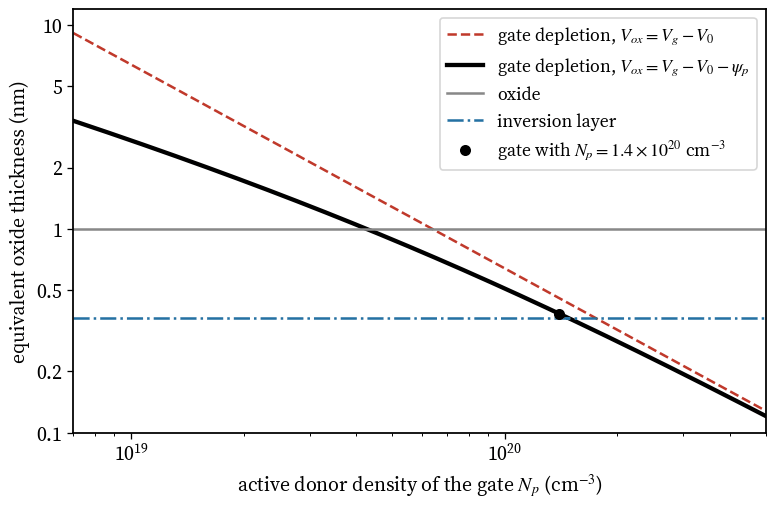

**The need.** A transistor has an n-type polysilicon gate on an oxide equivalent to 1.0 nm of SiO₂. At a gate voltage of 0.95 V, with the channel inverted, the whole stack must have the capacitance of an SiO₂ layer no thicker than 1.65 nm. Which active donor density $N_p$ should the gate have?

**The budget.** Three capacitances act in series, so their equivalent oxide thicknesses simply add:

- the oxide itself (grey);
- the inversion layer (blue), whose charge sits slightly inside the substrate, here at a fixed depth of 1.1 nm;
- the depleted layer of the gate (black), where the voltage has pushed electrons away from the oxide.

Only the last depends on $N_p$. Read the blue level, add the oxide, and subtract from 1.65 nm: about 0.28 nm remains for the gate. The marked gate exceeds this allowance by about 0.1 nm.

**The choice.** Follow the black curve down from the marked point to 0.28 nm. It gets there near $N_p = 2.0 \times 10^{20}$ cm⁻³, which is the minimum. Choose $2.5 \times 10^{20}$ cm⁻³, where the gate contributes about 0.23 nm:

$$1.00 + 0.37 + 0.23 = 1.60\ \text{nm}$$

The margin is 0.05 nm in thickness, or 20 % in doping: the active density may fall from 2.5 to $2.0 \times 10^{20}$ cm⁻³ before the limit is reached. The same 0.05 nm would also cover an inversion charge lying about 0.15 nm deeper than assumed, because silicon's permittivity is three times that of SiO₂. It won't cover both errors at full size.

**How much the doping matters.** The two horizontal lines divide the black curve into three ranges.

- *Above the grey line*, the gate costs more than the oxide. Doping is the strongest lever here: going from 1 to $2 \times 10^{19}$ cm⁻³ takes the gate's share from about 2.7 to 1.7 nm and raises the total capacitance by roughly a third.
- *Between grey and blue*, the gate is second to the oxide but still costs more than the inversion layer.
- *Below the blue line*, where the chosen gate lies, it is the smallest of the three. Doubling the chosen density, to the right edge of the plot, would gain only about 0.11 nm, or 7 % in capacitance.

Even at that edge the gate's share is about an eighth of the oxide thickness, so it is small but not negligible. A metal gate, which has practically no depletion, would leave 1.37 nm and give about 17 % more capacitance than the chosen design. That is the alternative if the process cannot keep enough donors electrically active; inactive dopant atoms do not help.

**When a quick estimate is enough.** The red line assigns all the available voltage, $V_g - V_0$, to the oxide. Here $V_g$ is the gate voltage, and $V_0$ is the part taken by the flat-band voltage and the band bending in the substrate. The black curve also subtracts $\psi_p$, the voltage dropped in the gate. That drop leaves less voltage across the oxide, hence less charge, and so a thinner depleted layer: depletion partly limits itself.

At the left edge this feedback is a large effect, and the red line is too high by a factor of nearly three. Near the chosen doping, the two curves differ by only about 0.03 nm. Reading the 0.28 nm allowance from the red line would demand about $2.3 \times 10^{20}$ cm⁻³ instead of 2.0, an error on the safe side. The chosen density passes by the simple estimate too, but with only about half of its true margin showing. The estimate is therefore enough to accept this gate, while the margin has to be read from the black curve.

**Keep the voltage with the specification.** A higher gate voltage puts more charge on the gate and widens its depleted layer. The chosen density meets the limit at 0.95 V; for a higher operating voltage, the black curve must be recalculated before the margin is relied on.

Run time: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
